Phase factor of maximum coincidence and sparsity of the Hamiltonian matrix

1. Premises and conventions

Let φ_1, …, φ_M be orthonormal spin orbitals in a fixed order. Each spin orbital holds at most one electron. Their creation and annihilation operators c_p† and c_p obey

c_p c_q† + c_q† c_p = δ_pq, c_p c_q + c_q c_p = 0, c_p† c_q† + c_q† c_p† = 0, (1)

and c_p|0⟩ = 0 for the vacuum |0⟩. A set P of N spin orbitals p₁ < p₂ < … < p_N defines the determinant

|P⟩ = c_p₁† c_p₂† … c_p_N† |0⟩. (2)

The operators stand in the order of the columns of the Slater determinant, and exchanging two neighbouring operators changes the sign, as exchanging two columns does. Determinants (2) with different sets are orthogonal, and each has norm 1.

The Hamiltonian contains a constant, a one-body part and a two-body part:

H = E₀ + Σ_pq h_pq c_p† c_q + ½ Σ_pqrs v_pqrs c_p† c_q† c_s c_r, (3)

v_pqrs = ∫∫ φ_p*(x₁) φ_q*(x₂) v(x₁,x₂) φ_r(x₁) φ_s(x₂) dx₁ dx₂.

Since v(x₁,x₂) = v(x₂,x₁), renaming the integration variables gives v_pqrs = v_qpsr.

Throughout, i and j are different members of P, while a and b are different spin orbitals outside P. The symbol n_P(i,a) denotes the number of members of P strictly between i and a in the fixed order, whichever of the two comes first.

2. Sign of a single replacement

From (1), for any p,

c_a† c_i c_p† = c_a† (δ_ip − c_p† c_i) = δ_ip c_a† + c_p† c_a† c_i. (4)

The last step used c_a† c_p† = −c_p† c_a†. By (4), the product c_a† c_i passes every creation operator with p ≠ i without a change of sign. At p = i it leaves a second term, in which c_a† stands in the place of c_i†. The term that passes all the way to the right vanishes, because c_i|0⟩ = 0. Hence c_a† c_i|P⟩ is the product (2) with c_i† replaced by c_a† in the same place.

This is the arrangement of maximum coincidence: all orbitals shared with |P⟩ keep their columns. It need not be in the fixed order. To restore that order, c_a† must pass precisely those members of P that lie between i and a. Each passage exchanges two neighbouring creation operators and gives a factor −1. With P₁ the set P after i has been replaced by a,

c_a† c_i |P⟩ = (−1)^n |P₁⟩, n = n_P(i,a). (5)

The argument holds for a > i, where c_a† moves to the right, and for a < i, where it moves to the left.

3. Sign of a double replacement

Let P₂ be the set P with i and j replaced by a and b. In c_a† c_b† c_j c_i, move c_i to the left past c_j and c_b†. Since i ≠ b, both steps are pure sign changes, and they cancel:

c_a† c_b† c_j c_i = (c_a† c_i)(c_b† c_j). (6)

The two brackets commute. Each operator of one bracket anticommutes with each operator of the other, because i, j, a and b are all different, and the interchange takes four such steps. Therefore

c_a† c_b† c_j c_i |P⟩ = (c_b† c_j)(c_a† c_i)|P⟩.

Now (5) applies twice, first to P and then to the ordered intermediate determinant |P₁⟩:

c_a† c_b† c_j c_i |P⟩ = s |P₂⟩, s = (−1)^(n₁+n₂), n₁ = n_P(i,a), n₂ = n_P₁(j,b). (7)

The second count refers to P₁, which lacks i and contains a. In terms of the original set,

n₂ = n_P(j,b) − χ(i) + χ(a), (8)

where χ(q) is 1 if q lies strictly between j and b, and 0 otherwise.

The pairing of removed and added orbitals is a convention. Exchanging a and b on the left of (7) reverses the sign, since c_b† c_a† = −c_a† c_b†. The matrix element below changes its bracket by the same factor, so it does not depend on the pairing.

4. Matrix elements

Single replacement. The one-body part reaches P₁ from P through p = a, q = i alone. It contributes (−1)^n h_ai by (5). In the two-body part, the removed pair must be i and some other member k of P, and the added pair must be a and k. For k ≠ i,

c_a† c_k† c_k c_i |P⟩ = c_a† c_i c_k† c_k |P⟩ = (−1)^n |P₁⟩,

because c_k† c_k commutes with c_i and gives 1 on |P⟩. The assignments (p,q,r,s) = (a,k,i,k) and (k,a,k,i) have this sign and equal integrals. The assignments (a,k,k,i) and (k,a,i,k) have one pair exchanged, hence the opposite sign, and again equal integrals. The factor ½ removes the doubling:

⟨P₁|H|P⟩ = (−1)^n [h_ai + Σ_k (v_akik − v_akki)], k in P, k ≠ i. (9)

Double replacement. The constant and the one-body part cannot change two orbitals. In the two-body part the removed pair is i, j and the added pair is a, b. The assignments (a,b,i,j) and (b,a,j,i) carry s; (a,b,j,i) and (b,a,i,j) carry −s. Thus

⟨P₂|H|P⟩ = s (v_abij − v_abji). (10)

Three or more replacements. Each term of (3) removes at most two spin orbitals and adds at most two. The determinant it produces is orthogonal to every determinant that differs from P in three or more spin orbitals, so the matrix element is zero.

5. Number of coupled determinants

A determinant that differs from P in k spin orbitals is fixed by two independent choices: which k of the N occupied ones are removed, and which k of the M − N empty ones are added. With C(n,k) the binomial coefficient, there are C(N,k) C(M−N,k) such determinants. By section 4, the element of H vanishes for three or more replacements. Each determinant therefore couples to at most

R = 1 + N(M−N) + C(N,2) C(M−N,2) (11)

determinants, itself included. Equality holds when none of the elements counted in (11) vanishes. The full matrix has C(M,N) columns, so the fraction of nonzero elements is at most R/C(M,N).

A spin-independent Hamiltonian lowers the count. Let each of K spatial orbitals supply one α and one β spin orbital, so that K = M/2. Then h_pq vanishes unless p and q have equal spin, and v_pqrs vanishes unless p and r have equal spin and q and s have equal spin. Every remaining term conserves the numbers N_α and N_β. Write S_σ = N_σ(K−N_σ) and D_σ = C(N_σ,2) C(K−N_σ,2) for σ = α, β. A double replacement then acts on two α electrons, on two β electrons, or on one of each, which gives

R_s = 1 + S_α + S_β + D_α + D_β + S_α S_β. (12)

The block with fixed N_α and N_β has C(K,N_α) C(K,N_β) columns.

6. Illustration: the valence active space of N₂

The valence s and p orbitals of the two nitrogen atoms span K = 8 spatial orbitals, which hold N = 10 valence electrons. The active-space Hamiltonian is taken in the form (3) with spin-independent interactions. The number that enters (11) is the number of spin orbitals, M = 16.

The full space has C(M,N) = 8008 determinants. Equation (11) allows 60 single and 675 double replacements, so R = 736. At most 9.19 % of the matrix elements are nonzero.

For N_α = N_β = 5, the block has 3136 determinants, and (12) gives R_s = 316. At most 10.1 % of the elements of this block are nonzero.

How does the sparsity of such a block change when more spatial orbitals are available to the same electrons? The plot compares the size of the block with the bound R_s from (12) as K varies at fixed N_α = N_β = 5; only whole K have a meaning, and the lines guide the eye between them. The two numbers coincide at K = 6, where no element is excluded, and then separate steadily, because the block grows much faster than the number of determinants that one row can couple.

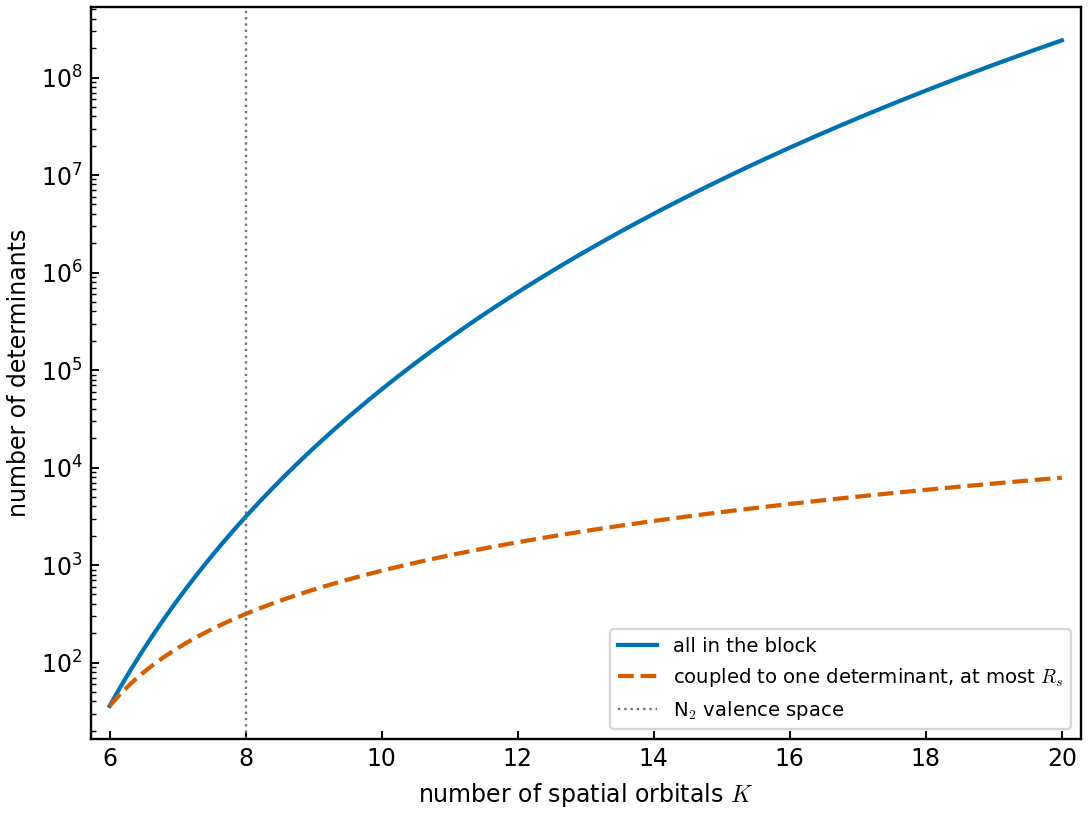

For the sign, number the spin orbitals so that each spatial orbital supplies an odd number (α) and the even number that follows it (β). Let P contain the spin orbitals 1 to 10. Replace i = 3 by a = 13 (both α), then j = 8 by b = 14 (both β).

• First replacement: the occupied spin orbitals above i all lie between i and a, so n₁ = N − i = 7.
• Second replacement: the original set gives n_P(j,b) = N − j = 2. Here i lies outside the interval from j to b and a lies inside it, so (8) gives n₂ = 3.

The phase is s = (−1)^(n₁+n₂) = 1. Taking both counts from P would give -1, the wrong sign. Since a and j have different spin, v_abji = 0, and (10) reduces to ⟨P₂|H|P⟩ = s v_abij = v_abij.